# Hole polaron on a dimerised conjugated chain

**Question.** An acceptor has removed one electron from a long polyacetylene chain. The chain is modelled as a continuum whose two senses of dimerisation have equal energy, with uniform gap $2\Delta_0$. Show that the relaxed hole has gap levels at $\pm\Delta_0/\sqrt2$ and formation energy $2\sqrt2\,\Delta_0/\pi$. Give two derivations and state what each assumes.

## Model and conventions

Energies are counted from midgap. The symbol $v$ stands for $\hbar$ times the Fermi velocity, so it is an energy times a length. The dimerisation enters through a static real field $\Delta(x)$ with stiffness $K$ and elastic energy $\tfrac K2\int\Delta^2dx$. For each spin the electron levels follow from

$$
H=\begin{pmatrix}0&A^\dagger\\A&0\end{pmatrix},\qquad A=v\partial_x+\Delta,\qquad A^\dagger=-v\partial_x+\Delta .
$$

A state with components $(u,w)$ obeys $Au=\varepsilon w$ and $A^\dagger w=\varepsilon u$. Reversing the sign of $w$ turns a level $\varepsilon$ into $-\varepsilon$. The squares of the levels are the spectrum of

$$
h=A^\dagger A=-v^2\partial_x^2+\Delta^2-v\Delta' .
$$

The polaron has $\Delta\to\Delta_0>0$ at both ends. The solutions of $Au=0$ and $A^\dagger w=0$ are $\exp(\mp\int\Delta\,dx/v)$. Each grows at one end, so there is no level at zero.

**Filled valence states.** With all negative levels doubly occupied, the electron energy is $-2\sum\varepsilon_n$ over the positive levels. For positive $\alpha$ and $\beta$,

$$
\int_0^\infty\ln\frac{\alpha^2+z^2}{\beta^2+z^2}\,dz=\pi(\alpha-\beta).
$$

The change of this energy from the uniform chain, whose operator is $h_0$, is therefore

$$
-\frac2\pi\int_0^Z dz\,\ln\det\frac{h+z^2}{h_0+z^2}.
$$

The cutoff $Z$ is part of the model. It is the same for every profile, and the limit $Z/\Delta_0\to\infty$ is taken at the end.

**Uniform chain.** There $h$ has eigenvalues $v^2k^2+\Delta^2$. Setting the derivative of the energy per length with respect to $\Delta$ to zero at $\Delta_0$ gives

$$
K=\frac{2}{\pi}\int_0^Z dz\int_{-\infty}^{\infty}\frac{dk}{\pi}\,\frac{1}{v^2k^2+\Delta_0^2+z^2}
=\frac{2}{\pi v^2}\int_0^Z\frac{dz}{Q},\qquad Q=\frac{\sqrt{z^2+\Delta_0^2}}{v}. \tag{1}
$$

**Energy to be made stationary.** A hole in the highest occupied level $-\varepsilon_1$ adds $+\varepsilon_1$. Relative to the neutral uniform chain, with the removed electron placed at midgap, the energy is

$$
E[\Delta]=\frac K2\int(\Delta^2-\Delta_0^2)\,dx-\frac2\pi\int_0^Zdz\,\ln\det\frac{h+z^2}{h_0+z^2}+\varepsilon_1. \tag{2}
$$

Its relaxed value is the formation energy $E_p$. A hole at the valence band edge of the undeformed chain has $E=\Delta_0$, the bare carrier energy.

**One integral.** Put $v\kappa=\Delta_0\sin\theta$ with $0<\theta<\pi/2$. Substitute $z=\Delta_0\sinh y$ and then $t=\tanh y$:

$$
J=\int_0^\infty\frac{\kappa^2\,dz}{Q(Q^2-\kappa^2)}
=v\sin^2\theta\int_0^1\frac{dt}{\cos^2\theta+t^2\sin^2\theta}
=v\,\theta\tan\theta. \tag{3}
$$

## Derivation A: scattering data and a minimum over all profiles

**Step 1. Express the determinant by scattering data.** Write $h-h_0=v^2q(x)$, so that

$$
v^2q=\Delta^2-\Delta_0^2-v\Delta' .
$$

Let $q$ be smooth and decay exponentially. Let $a(k)$ be the reciprocal of the transmission amplitude of $-\partial_x^2+q$. By the Jost–Pais theorem on the line,

$$
\det\frac{h+z^2}{h_0+z^2}=a(iQ).
$$

In the upper half-plane $a$ is analytic and tends to 1 at large $|k|$. Its zeros there are simple and lie at $k=i\kappa_j$, one for each bound state of $h$. The bound levels are

$$
\varepsilon_j=\sqrt{\Delta_0^2-v^2\kappa_j^2}=\Delta_0\cos\theta_j,\qquad v\kappa_j=\Delta_0\sin\theta_j .
$$

For real $k$ let $\rho(k)=\ln|a(k)|^2$. Since the transmitted fraction is at most 1, $\rho\ge0$, and $\rho$ is even in $k$. The function

$$
\ln\Big[a(k)\prod_j\frac{k+i\kappa_j}{k-i\kappa_j}\Big]
$$

has no singularity in the upper half-plane. Its real part on the real axis is $\rho/2$, because each factor of the product has modulus 1 there. Poisson's formula at $k=iQ$ then gives

$$
\ln a(iQ)=\sum_j\ln\frac{Q-\kappa_j}{Q+\kappa_j}+\frac Q\pi\int_0^\infty\frac{\rho(k)\,dk}{k^2+Q^2}. \tag{4}
$$

**Step 2. Express the elastic energy by the same data.** At large $Q$ the first-order expansion of the determinant is

$$
\ln a(iQ)=\frac1{2Q}\int q\,dx+\dots
$$

Comparison with the $1/Q$ term of (4) gives

$$
\int q\,dx=-4\sum_j\kappa_j+\frac2\pi\int_0^\infty\rho\,dk. \tag{5}
$$

The integral of $\Delta'$ vanishes because both ends have the same $\Delta_0$. Hence $\int(\Delta^2-\Delta_0^2)dx=v^2\int q\,dx$.

**Step 3. Add the two parts.** Insert (1), (4) and (5) into (2). The contribution of reflection is

$$
E_\rho=\frac{2}{\pi^2}\int_0^\infty dk\,\rho(k)\int_0^\infty dz\left[\frac1Q-\frac{Q}{k^2+Q^2}\right]
=\frac{2}{\pi^2}\int_0^\infty dk\,\rho(k)\int_0^\infty\frac{k^2\,dz}{Q(k^2+Q^2)}\ge0 .
$$

It vanishes for $\rho=0$, so reflection cannot lower the energy. Each bound state contributes

$$
E_j=\frac2\pi\int_0^\infty dz\left[\ln\frac{Q+\kappa_j}{Q-\kappa_j}-\frac{2\kappa_j}{Q}\right].
$$

The logarithmic divergences of the elastic and electronic parts have cancelled, and $Z$ has been taken to infinity. The derivative of the integral with respect to $\kappa_j$ is $2J$ with $\kappa=\kappa_j$. Using (3) and $v\,d\kappa_j=\Delta_0\cos\theta_j\,d\theta_j$,

$$
\frac{dE_j}{d\theta_j}=\frac{4\Delta_0}{\pi}\,\theta_j\sin\theta_j .
$$

Since $E_j=0$ at $\theta_j=0$, integration by parts gives

$$
E_j=\frac{4\Delta_0}{\pi}\left(\sin\theta_j-\theta_j\cos\theta_j\right). \tag{6}
$$

**Step 4. Minimise with one hole.** If there is no bound state, the hole costs at least $\Delta_0$. If there are several, the hole sits in the pair of levels nearest midgap, with angle $\theta$. Each other bound state adds a positive amount by (6), so the lowest energy has a single bound state:

$$
\frac{E(\theta)}{\Delta_0}=\frac4\pi(\sin\theta-\theta\cos\theta)+\cos\theta,
\qquad
\frac{1}{\Delta_0}\frac{dE}{d\theta}=\sin\theta\left(\frac{4\theta}{\pi}-1\right). \tag{7}
$$

The derivative is negative below $\theta=\pi/4$ and positive above it. The minimum is therefore at $\theta=\pi/4$, where

$$
\boxed{\varepsilon=\pm\Delta_0\cos\frac\pi4=\pm\frac{\Delta_0}{\sqrt2},\qquad
E_p=\frac{4\Delta_0}{\pi}\sin\frac\pi4=\frac{2\sqrt2}{\pi}\Delta_0.}
$$

In the second result the two terms of (7) in $\cos\theta$ cancel. As $\theta\to0$, (7) tends to the bare energy $\Delta_0$, so the minimum also lies below the case without a bound state.

Step 4 is illustrated by plotting (7) and its two terms against $\theta/\pi$, for a single bound state without reflection and with energies in units of $\Delta_0$. The cost of the deformation rises with $\theta$ while the hole term falls, and their sum has its minimum of 0.900 $\Delta_0$ at $\theta=\pi/4$, below the bare carrier energy.

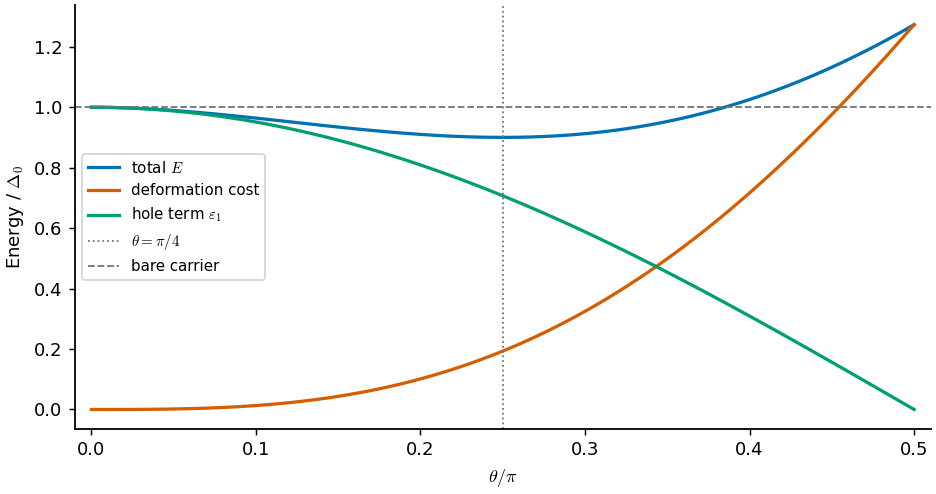

**Step 5. Show that a profile attains the minimum.** A potential with one bound state and no reflection is $q=-2\kappa^2\operatorname{sech}^2\kappa x$. With $\eta=\Delta_0/v>\kappa$, the function

$$
\psi=(\eta+\kappa\tanh\kappa x)\,e^{-\eta x}
$$

is positive and satisfies $\psi''=(\eta^2+q)\psi$. Define $\Delta=-v\psi'/\psi$. Then $\Delta^2-v\Delta'=v^2\psi''/\psi=\Delta_0^2+v^2q$, as required, and

$$
\Delta(x)=\Delta_0-\frac{v\kappa^2\operatorname{sech}^2\kappa x}{\eta+\kappa\tanh\kappa x}
$$

tends to $\Delta_0$ at both ends. The lower bound is thus reached by an admissible dimerisation field.

## Derivation B: local force balance and the change with stiffness

This derivation uses neither transmission amplitudes nor the energy function (7). It finds a field on which the local force vanishes, then obtains the energy from the response to $K$.

**Step 1. Choose a trial profile and solve for its bound states.** Take

$$
\Delta(x)=\Delta_0-v\kappa\left[\tanh\kappa(x+x_0)-\tanh\kappa(x-x_0)\right],\qquad
\tanh2\kappa x_0=\frac{v\kappa}{\Delta_0}=\sin\theta. \tag{8}
$$

Abbreviate

$$
\alpha=\tanh\kappa(x+x_0),\quad \beta=\tanh\kappa(x-x_0),\quad
W=\operatorname{sech}\kappa(x+x_0),\quad U=\operatorname{sech}\kappa(x-x_0).
$$

The subtraction formula of the hyperbolic tangent gives $\alpha-\beta=\sin\theta\,(1-\alpha\beta)$. Squaring (8) and using this relation once in the cross term,

$$
\Delta^2=\Delta_0^2\left[1-2\sin^2\theta+\sin^2\theta\,(\alpha^2+\beta^2)\right],\qquad
v\Delta'=\Delta_0^2\sin^2\theta\,(\alpha^2-\beta^2).
$$

Their difference is

$$
\Delta^2-v\Delta'=\Delta_0^2-2v^2\kappa^2U^2. \tag{9}
$$

Acting with $A$ on $U$ gives

$$
AU=(\Delta-v\kappa\beta)U=\Delta_0(1-\alpha\sin\theta)U=\Delta_0\cos\theta\,W. \tag{10}
$$

The last step uses the addition formula for $\cosh[\kappa(x+x_0)-2\kappa x_0]$ and $1/\cosh2\kappa x_0=\cos\theta$. In the same way $A^\dagger W=\Delta_0\cos\theta\,U$. The profile thus has the levels $\pm\Delta_0\cos\theta$. Because $\int\operatorname{sech}^2\kappa x\,dx=2/\kappa$, the normalised upper state is

$$
(u,w)=\frac{\sqrt\kappa}{2}\,(U,W).
$$

**Step 2. Write the force on the dimerisation.** Let $G(x)$ be the diagonal element of $(h+z^2)^{-1}$. A small change $\delta\Delta$ changes $h$ by $2\Delta\,\delta\Delta-v\,\delta\Delta'$, so after one integration by parts

$$
\delta\ln\det(h+z^2)=\int(2\Delta G+vG')\,\delta\Delta\,dx .
$$

First-order perturbation theory gives $\delta\varepsilon_1=\int2uw\,\delta\Delta\,dx$. Stationarity of (2) therefore requires at every $x$

$$
K\Delta-\frac2\pi\int_0^Zdz\,(2\Delta G+vG')+2uw=0. \tag{11}
$$

**Step 3. Find the resolvent.** Let $\xi=x-x_0$. By (9), two solutions of $(h+z^2)f=0$ are

$$
f_\pm=e^{\mp Q\xi}(Q\pm\kappa\tanh\kappa\xi),\qquad
f_+f_-'-f_-f_+'=2Q(Q^2-\kappa^2).
$$

The first decays to the right and the second to the left. Dividing their product by $v^2$ times the Wronskian,

$$
G=\frac{1}{2v^2Q}\left[1+\frac{\kappa^2U^2}{Q^2-\kappa^2}\right].
$$

The derivative of $U^2$ is $-2\kappa\beta U^2$. With (10),

$$
2\Delta U^2+v(U^2)'=2U^2(\Delta-v\kappa\beta)=2\Delta_0\cos\theta\,UW,
$$

so that

$$
2\Delta G+vG'=\frac{1}{v^2Q}\left[\Delta+\frac{\kappa^2}{Q^2-\kappa^2}\,\Delta_0\cos\theta\,UW\right]. \tag{12}
$$

**Step 4. Balance the force.** Insert (12) into (11). By (1) the term proportional to $\Delta$ cancels $K\Delta$. The rest converges as $Z\to\infty$ and follows from (3):

$$
-\frac{2\Delta_0\cos\theta}{\pi v^2}\,v\theta\tan\theta\,UW+\frac\kappa2UW
=\kappa\,UW\left(\frac12-\frac{2\theta}{\pi}\right)=0 .
$$

Both remaining terms have the same dependence on $x$. One number, $\theta=\pi/4$, therefore satisfies the condition at every point, and the levels are $\pm\Delta_0/\sqrt2$.

**Step 5. Obtain the energy from the stiffness.** Let $K$ change at fixed $v$ and $Z$. Since $E$ is stationary in $\Delta(x)$, and the uniform chain is stationary too, only the explicit $K$ contributes:

$$
\frac{dE_p}{dK}=\frac12\int(\Delta^2-\Delta_0^2)\,dx=-2v^2\kappa .
$$

The integral follows from (9), because $\Delta'$ integrates to zero and $\int U^2dx=2/\kappa$. From (1), $K=(2/\pi v)\operatorname{arsinh}(Z/\Delta_0)$, hence for $Z/\Delta_0\to\infty$

$$
\frac{dK}{d\Delta_0}=-\frac{2}{\pi v\Delta_0},\qquad
\frac{dE_p}{d\Delta_0}=\frac{4v\kappa}{\pi\Delta_0}=\frac4\pi\sin\frac\pi4=\frac{2\sqrt2}{\pi}.
$$

The slope is the same for every $\Delta_0$. In the infinite-cutoff limit $\Delta_0$ is the one energy scale that can be formed from $v$ and $\Delta_0$, so $E_p$ is proportional to $\Delta_0$ and vanishes with it. Integration from zero gives

$$
\boxed{E_p=\frac{2\sqrt2}{\pi}\Delta_0.}
$$

## Reading the result

Since $8<\pi^2$, the formation energy lies below the bare carrier energy. Relaxation gains $\Delta_0(1-2\sqrt2/\pi)$. The lower gap level holds one electron and the upper one is empty.

At the centre of (8), $\tanh\kappa x_0=(1-\cos\theta)/\sin\theta$, which gives

$$
\Delta(0)=\Delta_0(2\cos\theta-1)=(\sqrt2-1)\Delta_0 .
$$

The dimerisation is weakened there but keeps its sign.

For a numerical model chain take the assumed values $\Delta_0=$ 0.7 eV and $v=$ 0.6 eV nm.

| Quantity | Formula | Value |
|---|---|---|
| Gap levels | $\pm\Delta_0/\sqrt2$ | ±0.495 eV |
| Formation energy | $2\sqrt2\,\Delta_0/\pi$ | 0.630 eV |
| Relaxation gain | $\Delta_0-E_p$ | 0.0698 eV |
| Decay length $1/\kappa$ | $\sqrt2\,v/\Delta_0$ | 1.21 nm |
| Central dimerisation | $(\sqrt2-1)\Delta_0$ | 0.290 eV |
| Valence edge to lower level | $\Delta_0(1-1/\sqrt2)$ | 0.205 eV |
| Lower to upper level | $\sqrt2\,\Delta_0$ | 0.990 eV |

The last two rows are level differences at fixed $\Delta(x)$. All values belong to the model chain with the assumed parameters.

## What each route assumes

**Both routes** assume an infinite single chain, a static classical field $\Delta(x)$, linear bands before dimerisation and a local harmonic elastic energy. Electrons interact neither with one another nor with the charged acceptor. The two uniform states $\pm\Delta_0$ have equal energy. The same frequency cutoff applies to every profile and is sent to infinity.

**Derivation A** further assumes that the deformation is smooth, decays exponentially and has the same limit $\Delta_0$ at both ends. It uses the Jost–Pais theorem and the analytic properties of the transmission amplitude. It presupposes no shape, and it proves that the result is the minimum within this class of profiles.

**Derivation B** assumes the shape (8) and then proves that the force vanishes everywhere on it. By itself this establishes a stationary state, not a minimum. The energy step further assumes that this state is followed continuously as $K$ changes, and uses the proportionality of $E_p$ to $\Delta_0$ in the infinite-cutoff limit.